\section*{Read occupation of a dislocation acceptor line}

\subsection*{Statement}

A straight dislocation in an $n$-type semiconductor is modelled as a row of acceptor sites with spacing $c$. A fraction $f$ of the sites holds one electron each. The donor density is $N_D$, the permittivity is $\varepsilon=\varepsilon_r\varepsilon_0$, and $e>0$ is the elementary charge. SI units are used, and all energies are electron energies. Define
\begin{equation}
E_0=\frac{e^2}{4\pi\varepsilon c},\qquad f_c=c\,(\pi N_D)^{1/3}.
\label{defs}
\end{equation}
The charged line is surrounded by a depleted cylinder of radius
\begin{equation}
R=\sqrt{\frac{f}{\pi c N_D}} ,
\label{radius}
\end{equation}
and the electrostatic energy per trapped electron is
\begin{equation}
U(f)=fE_0\left[\frac32\ln\frac{f}{f_c}-A\right],\qquad A=\frac34+\ln 2-\gamma ,
\label{energy}
\end{equation}
where $\gamma$ is Euler's constant, so that $A$ equals 0.866 to three figures. For a bulk Fermi level $E_F$ above the site level $E_D$, the filling of lowest energy satisfies
\begin{equation}
E_F-E_D=fE_0\left[3\ln\frac{f}{f_c}-B\right],\qquad B=2\ln2-2\gamma ,
\label{read}
\end{equation}
provided that the solution does not exceed 1. The constant $B$ equals 0.232 to three figures. With $\Delta=E_F-E_D$ and the principal branch $W$ of the Lambert function, defined by $We^{W}=x$, the solution is
\begin{equation}
f=\frac{\Delta}{3E_0\,W(x)},\qquad x=\frac{\Delta}{3E_0f_1},\qquad f_1=f_c\,e^{B/3}.
\label{lambert}
\end{equation}

\subsection*{Premises}

\begin{enumerate}
\item An empty site is neutral and a filled site carries the charge $-e$. The trapped electrons are point charges, evenly spaced by $a=c/f$. The line is long enough for end effects to be dropped, and $f$ is treated as a continuous variable.
\item The ionised donors form a uniform charge density $eN_D$ inside a cylinder of radius $R$ centred on the line. The cylinder contains no mobile carriers. The material outside it is neutral, and the line and cylinder together are neutral.
\item The permittivity is uniform.
\item $E_D$ is the energy of an electron on a single site without the electrostatic energy of the other trapped electrons and of the donor cylinder. It is measured on the energy scale of the undisturbed bulk.
\item Each trapped electron is taken from the bulk at the energy $E_F$. Entropy and the pressure of the mobile electrons are left out of the energy balance.
\end{enumerate}

\subsection*{Proof}

\paragraph{Step 1: the radius.}
A length $a$ of the line holds one electron. Neutrality requires one ionised donor in the same length of the cylinder:
\begin{equation}
\pi R^2aN_D=1 .
\label{neutral}
\end{equation}
Inserting $a=c/f$ gives \eqref{radius}.

\paragraph{Step 2: division into neutral slices.}
Cut the cylinder into slices of length $a$, each with one electron at its centre. A slice has no net charge and, by symmetry, no dipole moment. The interaction of two distant slices therefore falls off at least as fast as that between quadrupoles, as the inverse fifth power of their separation, and the sum over slices converges.

Consider the central slice and $M$ slices on either side of it. The donor charge then extends from $-L$ to $L$, with $L=(M+\frac12)a$. The energy assigned to the central slice is its internal energy plus half of its interaction with every other slice. All energies below are expressed in the unit
\begin{equation}
k=\frac{e^2}{4\pi\varepsilon a}=fE_0 .
\label{unit}
\end{equation}

\paragraph{Step 3: repulsion between electrons.}
The other electrons lie at distances $na$, with two at each distance. Half of their interaction with the central electron is
\begin{equation}
u_{ee}=\frac12\sum_{n=1}^{M}\frac{2}{n}=\sum_{n=1}^{M}\frac1n .
\label{ee}
\end{equation}

\paragraph{Step 4: attraction between electrons and donors.}
The central electron interacts with the donors of slice $n$, and the donors of the central slice interact with the electron of slice $n$. By mirror symmetry these two energies are equal. Half of each, summed over all slices, together with the full interaction inside the central slice, equals the interaction of the central electron with the whole donor cylinder.

A thin line of charge parallel to the axis at distance $r$ contributes the integral
\begin{equation}
\int_{-L}^{L}\frac{dz}{\sqrt{z^2+r^2}}=2\ln\frac{L+\sqrt{L^2+r^2}}{r}\;\longrightarrow\;2\ln\frac{2L}{r}\qquad(L/r\to\infty).
\label{thin}
\end{equation}
Averaging over the circular cross-section, with weight $2r\,dr/R^2$, gives
\begin{equation}
u_{eb}=-\frac{2}{R^2}\int_0^R 2\ln\!\left(\frac{2L}{r}\right)r\,dr=-\left[2\ln\frac{2L}{R}+1\right].
\label{eb}
\end{equation}

\paragraph{Step 5: repulsion between donors.}
Let $v(r)$ be the energy, in units of $k$, of a positive charge $e$ in the potential of the donor cylinder. Step 4 gives its value on the axis, $v(0)=2\ln(2L/R)+1$. By Gauss's law the donor field at radius $r<R$ is
\begin{equation}
\mathcal E_r=\frac{e}{2\pi\varepsilon a}\,\frac{r}{R^2}.
\label{field}
\end{equation}
Integrating the field from the axis outward lowers $v$ by $r^2/R^2$, so that
\begin{equation}
v(r)=2\ln\frac{2L}{R}+1-\frac{r^2}{R^2}.
\label{vr}
\end{equation}
The central slice contains the donor charge $e$. A factor $\frac12$ applies both to its self-energy and to its share of the interaction with other slices:
\begin{equation}
u_{bb}=\frac12\cdot\frac{2}{R^2}\int_0^R v(r)\,r\,dr=\ln\frac{2L}{R}+\frac14 .
\label{bb}
\end{equation}

\paragraph{Step 6: the sum.}
Adding the three parts gives
\begin{equation}
u=\sum_{n=1}^{M}\frac1n-\ln\frac{(2M+1)a}{R}-\frac34 .
\label{sum}
\end{equation}
Since $\sum_{n=1}^{M}1/n-\ln(M+\frac12)\to\gamma$ as $M\to\infty$, the dependence on $M$ cancels:
\begin{equation}
u=\ln\frac{R}{a}+\gamma-\ln2-\frac34=\ln\frac Ra-A .
\label{limit}
\end{equation}
From \eqref{radius} and $a=c/f$,
\begin{equation}
\frac Ra=\frac{f^{3/2}}{c^{3/2}(\pi N_D)^{1/2}}=\left(\frac{f}{f_c}\right)^{3/2}.
\label{ratio}
\end{equation}
Multiplying $u$ by the unit $k=fE_0$ yields \eqref{energy}.

\paragraph{Step 7: the energy balance.}
Per site of the row, $f$ electrons move from the bulk at $E_F$ to the level $E_D$, and each carries the electrostatic energy $U(f)$. The energy relative to the empty line is therefore
\begin{equation}
G(f)=-f\Delta+f\,U(f)=-f\Delta+E_0f^2\left[\frac32\ln\frac f{f_c}-A\right].
\label{balance}
\end{equation}
The quantity differentiated is $fU(f)$, because a change of filling changes the energy of all the trapped electrons. Its derivative is
\begin{equation}
\frac{d(fU)}{df}=2E_0f\left[\frac32\ln\frac f{f_c}-A+\frac34\right].
\label{derivative}
\end{equation}
The definition of $A$ gives $A-\frac34=\ln2-\gamma=B/2$. Setting $dG/df=0$ then gives \eqref{read}.

\paragraph{Step 8: one solution, and a minimum.}
Absorbing $B$ into the logarithm through $f_1$ gives
\begin{equation}
\frac{dG}{df}=3E_0f\ln\frac{f}{f_1}-\Delta .
\label{slope}
\end{equation}
Let $\Delta>0$. For $0<f\le f_1$ the first term is zero or negative, and $G$ decreases. For $f>f_1$ the first term rises steadily from zero without bound, because its derivative $3E_0[\ln(f/f_1)+1]$ is positive. The slope therefore changes sign once, from negative to positive. The solution is unique and is the minimum of $G$ over positive $f$. If it exceeds 1, $G$ decreases throughout the permitted range, and the minimum lies at the full line, $f=1$.

At the solution $f>f_1$, so \eqref{ratio} gives $R/a>e^{B/2}$, which exceeds 1 because $B>0$. The depleted radius is thus larger than the distance between trapped electrons.

\paragraph{Step 9: the closed form.}
Put $w=\ln(f/f_1)$, so that $f=f_1e^w$. The condition of zero slope becomes
\begin{equation}
we^w=\frac{\Delta}{3E_0f_1}=x .
\label{wexp}
\end{equation}
Since $x>0$, its real solution is $w=W(x)$. The relation $\Delta=3E_0fw$ then gives \eqref{lambert}, which completes the proof.

\paragraph{Corollary: sensitivity of the filling.}
Differentiating $3E_0f\ln(f/f_1)=\Delta$ at fixed $E_0$, with $f_1\propto N_D^{1/3}$, gives
\begin{equation}
\left(\frac{\partial\ln f}{\partial\ln\Delta}\right)_{N_D}=\frac{W}{1+W},\qquad
\left(\frac{\partial\ln f}{\partial\ln N_D}\right)_{\Delta}=\frac{1}{3(1+W)} .
\label{sensitivity}
\end{equation}
Both are positive. The filling rises less than proportionally with $\Delta$, and more slowly than $N_D^{1/3}$ when the donor density changes at fixed $\Delta$.

\subsection*{Numerical illustration}

Consider a model of a dislocation in $n$-type germanium with $N_D$ = 10¹⁵ cm$^{-3}$. The static dielectric constant is 16.2, a compiled value listed by the Ioffe Institute for 300 K. The site spacing is assumed to be $c$ = 0.4 nm, and the level separation is assumed to be $E_F-E_D$ = 0.2 eV. The results below belong to this model.

The definitions \eqref{defs} give $E_0$ = 0.222 eV and $f_c$ = 0.00586. From \eqref{lambert}, $f_1$ = 0.00633, $x$ = 47.4 and $W(x)$ = 2.82. The occupation is therefore
\begin{center}
$f$ = 0.106.
\end{center}
This is below 1, as required. Substitution into the right-hand side of \eqref{read} returns 0.200 eV, the assumed level separation.

The trapped electrons are spaced by $a=c/f$ = 3.76 nm, and the depleted cylinder has the radius $R$ = 291 nm. The electrostatic energy per trapped electron is $U$ = 0.0823 eV. The logarithmic sensitivities \eqref{sensitivity} are 0.738 with respect to $\Delta$ and 0.0872 with respect to $N_D$.

The occupation $f$ from \eqref{lambert} is plotted against the level separation $E_F-E_D$ for three donor densities, with $c$ = 0.4 nm and $\varepsilon_r$ = 16.2 held fixed. Each curve becomes less steep as the separation grows, and a higher donor density gives a larger filling at every separation shown.

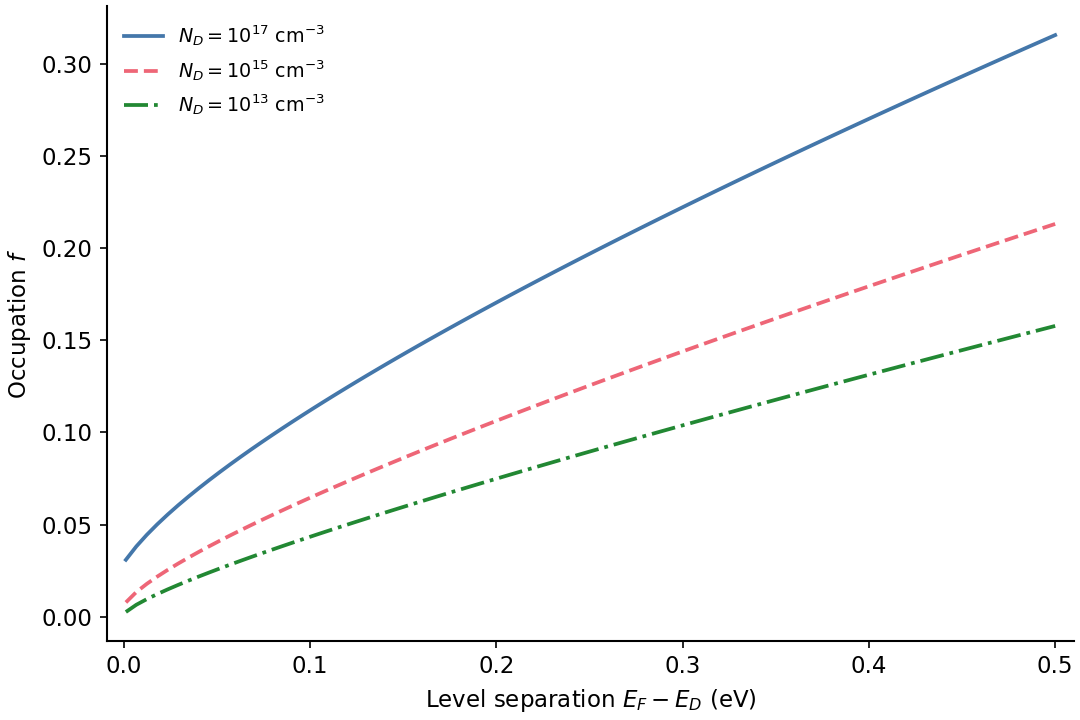

